# Ripple on the blocking voltage and the cosmic-ray failure rate

A switch in a SiC inverter is held off and blocks a link voltage that carries a sinusoidal ripple. Its cosmic-ray failure rate rises exponentially with voltage. This guide derives the factor by which the ripple raises the time-averaged rate. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. **Voltage.** The switch takes the full link voltage
$$V(t)=V_{dc}+V_a\sin\omega t,\qquad \omega>0 .$$
Here $V_a$ is the amplitude of the ripple, which is half its peak-to-peak value. The condition $V_{dc}>|V_a|$ keeps the voltage positive at all times.

2. **Instantaneous rate.** A device that has survived to time $t$ fails in the next interval $dt$ with probability $\lambda(V(t))\,dt$. The rate depends on time through the instantaneous voltage alone.

3. **Local exponential law.** For every voltage between $V_{dc}-|V_a|$ and $V_{dc}+|V_a|$,
$$\lambda(V)=\lambda_{dc}\,\exp\!\left(\frac{V-V_{dc}}{V_s}\right),\qquad \lambda_{dc}=\lambda(V_{dc})>0,\quad V_s>0 .$$
The voltage scale $V_s$ is the increase that multiplies the rate by $e$.

The ripple enters through the ratio
$$x=\frac{V_a}{V_s}.$$

## Step 1: Which average matters?

Let $S(t)$ be the probability that the device survives to time $t$, with $S(0)=1$.

**Predict:** does survival depend on the rate at the average voltage, or on the average of the rate?

Premise 2 gives $dS=-\lambda(V(t))\,S\,dt$. Dividing by $S$ and integrating from $0$ to $T$ gives
$$S(T)=\exp\!\left(-\int_0^T\lambda(V(t))\,dt\right)=e^{-\bar\lambda T},\qquad \bar\lambda=\frac1T\int_0^T\lambda(V(t))\,dt .$$
Survival is therefore set by the average of the rate, $\bar\lambda$.

Insert the voltage into the exponential law. The constant part $V_{dc}$ cancels in the exponent, so
$$\lambda(V(t))=\lambda_{dc}\,e^{x\sin\omega t}.$$

Now let $T$ be one period, $P=2\pi/\omega$, and substitute $\theta=\omega t$, so that $dt=d\theta/\omega$. The prefactor becomes $1/(P\omega)=1/(2\pi)$, and
$$\frac{\bar\lambda}{\lambda_{dc}}=M(x),\qquad M(x)=\frac1{2\pi}\int_0^{2\pi}e^{x\sin\theta}\,d\theta .$$
The frequency has dropped out. The integrand has period $2\pi$, so a different starting phase gives the same integral, and any whole number of periods gives the same average.

## Step 2: Does the ripple cancel?

The average of $\sin\theta$ over a period is zero, so the mean voltage is $V_{dc}$.

**Predict:** the voltage spends equal times above and below $V_{dc}$. Is $M(x)$ then equal to 1, above 1 or below 1?

Shift the integration variable by half a period. Since $\sin(\theta+\pi)=-\sin\theta$ and the integral covers a full period,
$$M(x)=\frac1{2\pi}\int_0^{2\pi}e^{-x\sin\theta}\,d\theta .$$
Add this to the first form and halve the sum:
$$M(x)=\frac1{2\pi}\int_0^{2\pi}\cosh(x\sin\theta)\,d\theta .$$

The function $\cosh u$ equals 1 at $u=0$ and exceeds 1 at every other real $u$. For $x\neq0$, the argument $x\sin\theta$ vanishes at isolated angles, which contribute nothing to the integral. Hence
$$M(x)>1\qquad\text{for } x\neq0 .$$

The gain in rate during the upper half-cycle outweighs the loss during the lower one. The cosh form also shows that $M(-x)=M(x)$, so the sign of $V_a$ has no effect.

## Step 3: Expand the integrand

**Predict:** which powers of $x$ can appear in $M(x)$?

Because $M$ is even, the odd powers are absent. Use the series of the hyperbolic cosine:
$$\cosh(x\sin\theta)=\sum_{k=0}^{\infty}\frac{x^{2k}}{(2k)!}\sin^{2k}\theta .$$

To integrate term by term, uniform convergence in $\theta$ is sufficient. Each term is at most $x^{2k}/(2k)!$ in size, and these bounds have the finite sum $\cosh x$. The Weierstrass M-test then gives uniform convergence on $[0,2\pi]$. Therefore
$$M(x)=\sum_{k=0}^{\infty}\frac{x^{2k}}{(2k)!}A_k,\qquad A_k=\frac1{2\pi}\int_0^{2\pi}\sin^{2k}\theta\,d\theta .$$

What remains is the average of each even power of the sine.

## Step 4: Average the even powers

**Predict:** if one factor $\sin\theta$ is split off and integrated by parts, which earlier average will appear?

For $k\ge1$, write $\sin^{2k}\theta=\sin^{2k-1}\theta\,\sin\theta$ and integrate the last factor to $-\cos\theta$:
$$\int_0^{2\pi}\sin^{2k}\theta\,d\theta=\Big[-\sin^{2k-1}\theta\cos\theta\Big]_0^{2\pi}+(2k-1)\int_0^{2\pi}\sin^{2k-2}\theta\cos^2\theta\,d\theta .$$
The boundary term vanishes because the sine is zero at both ends. Replace $\cos^2\theta$ by $1-\sin^2\theta$ and divide by $2\pi$:
$$A_k=(2k-1)(A_{k-1}-A_k).$$
Collecting the terms in $A_k$ gives
$$A_k=\frac{2k-1}{2k}\,A_{k-1},\qquad A_0=1 .$$

Repeated use of this recursion produces a product of odd numbers over a product of even numbers:
$$A_k=\frac{1\cdot3\cdots(2k-1)}{2\cdot4\cdots(2k)} .$$
The denominator is $2^k k!$. The numerator is $(2k)!$ divided by the same product of even numbers, which is $(2k)!/(2^k k!)$. Thus
$$A_k=\frac{(2k)!}{(2^k k!)^2}.$$

As a check, $k=1$ gives $A_1=1/2$, the mean square of a sine.

## Step 5: Recognise the Bessel function

**Predict:** what happens to the factor $(2k)!$ when $A_k$ is put into the series?

It cancels, leaving
$$M(x)=\sum_{k=0}^{\infty}\frac{1}{(k!)^2}\left(\frac{x}{2}\right)^{2k}=I_0(x).$$
This series defines $I_0$, the modified Bessel function of the first kind of order zero. The time-averaged failure rate is therefore
$$\boxed{\;\bar\lambda=\lambda(V_{dc})\,I_0\!\left(\frac{V_a}{V_s}\right)>\lambda(V_{dc})\quad\text{for }V_a\neq0\;}$$

The result was obtained for whole periods. For a general time write $T=nP+r$, with $n$ a whole number and $0\le r<P$. The integral of $e^{x\sin\omega t}$ over $T$ is then $nP\,I_0(x)+\rho$. Since the integrand is positive and at most $e^{|x|}$, the remainder obeys $0\le\rho\le P e^{|x|}$. As $T\to\infty$, $nP/T\to1$ and $\rho/T\to0$, so the long-time average is the boxed result too.

## Step 6: Turn the penalty into a voltage

Define $V_{eq}$ as the ripple-free voltage that gives the same failure rate, $\lambda(V_{eq})=\bar\lambda$. Taking the logarithm of the exponential law gives
$$V_{eq}=V_{dc}+V_s\ln I_0(x).$$

**Predict:** can $V_{eq}$ lie above the crest of the ripple?

It cannot. The integrand $e^{x\sin\theta}$ is at most $e^{|x|}$, so $1\le I_0(x)\le e^{|x|}$ and
$$V_{dc}\le V_{eq}\le V_{dc}+|V_a| .$$
The equivalent voltage thus lies in the interval where premise 3 supplies the exponential law.

A second pair of bounds follows from the series. Put $y=x^2/4$, so that
$$I_0(x)=\sum_{k=0}^{\infty}\frac{y^k}{(k!)^2}.$$
All terms are nonnegative, so the first two give a lower bound. Replacing $(k!)^2$ by the smaller or equal number $k!$ gives an upper bound, whose sum is an exponential:
$$1+\frac{x^2}{4}\le I_0(x)\le e^{x^2/4}.$$
The upper bound translates into a limit on the voltage shift:
$$V_{eq}-V_{dc}\le\frac{V_a^2}{4V_s}.$$

The equivalent voltage shift hugs the series bound $x^2/4$ at small ripple and drops away from it as the ripple grows. The shift and its two upper bounds are plotted in units of $V_s$ against $x=V_a/V_s$, for positive $V_a$. The bounds cross at $x=4$, beyond which the crest of the ripple sets the tighter limit.

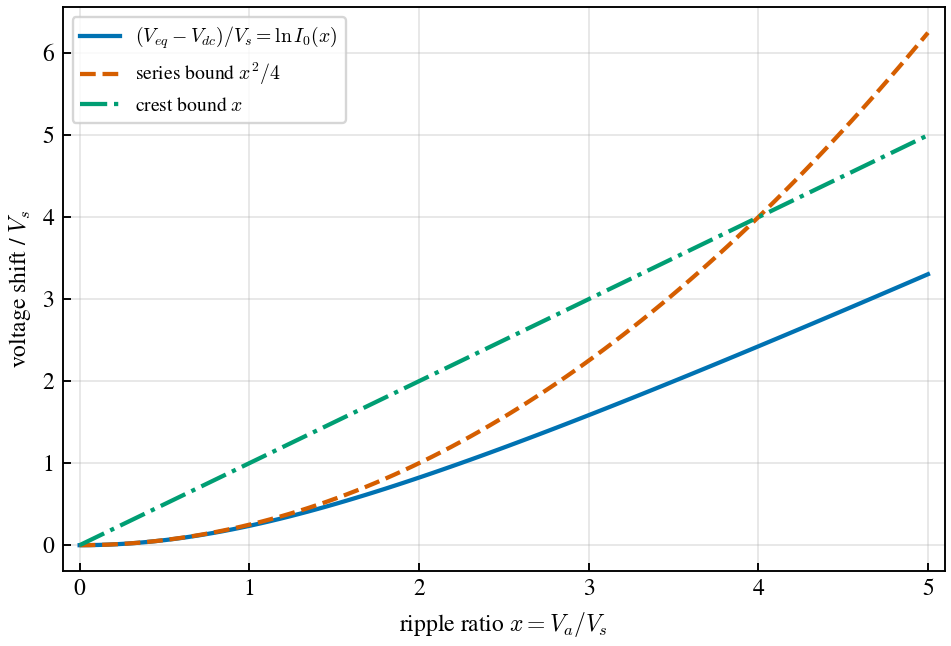

## Numerical illustration: an inverter link

Take a link at $V_{dc}=$ 800 V with a ripple amplitude $V_a=$ 30 V. The model switch has an assumed voltage scale $V_s=$ 25 V and an assumed rate $\lambda_{dc}=$ 10 FIT at the mean voltage. One FIT is one failure per billion device-hours. The rates below belong to this model switch.

The ripple ratio is
$$x=\frac{V_a}{V_s}=1.20.$$

**Predict:** at the crest the rate is $\lambda_{dc}e^{x}$, and at the trough it is $\lambda_{dc}e^{-x}$. Does the mean of these two rates overestimate or underestimate $\bar\lambda$?

Their mean is $\lambda_{dc}\cosh x$. The cosh form of $M$ contains $\cosh(x\sin\theta)$, which is below $\cosh x$ except at isolated angles. The two-point mean is therefore an overestimate.

For the correct average, compute $y=x^2/4=$ 0.360 and sum the series through $k=3$:
$$1+y+\frac{y^2}{(2!)^2}+\frac{y^3}{(3!)^2}=1.39370.$$
The omitted terms start with $y^4/(4!)^2$. From there on, each term is at most $y/25$ times its predecessor, because the ratio of term $k+1$ to term $k$ is $y/(k+1)^2$ and $k\ge4$. A geometric series bounds the omitted sum by
$$\frac{y^4}{(4!)^2}\,\frac{1}{1-y/25}=3.0 × 10⁻⁵.$$
The full sum is $I_0(x)=$ 1.39373, within this bound.

| Quantity | Value |
|---|---|
| Rate at the trough | 3.01 FIT |
| Rate at the mean voltage | 10 FIT |
| Rate at the crest | 33.2 FIT |
| Mean of crest and trough rates | 18.1 FIT |
| Time-averaged rate $\lambda_{dc}I_0(x)$ | 13.9 FIT |
| Equivalent voltage shift $V_{eq}-V_{dc}$ | 8.30 V |
| Upper bound $V_a^2/(4V_s)$ on the shift | 9.00 V |

The ripple leaves the mean voltage at 800 V and raises the model's time-averaged failure rate by 39.4 percent. A ripple-free link at 808.3 V would give the same rate.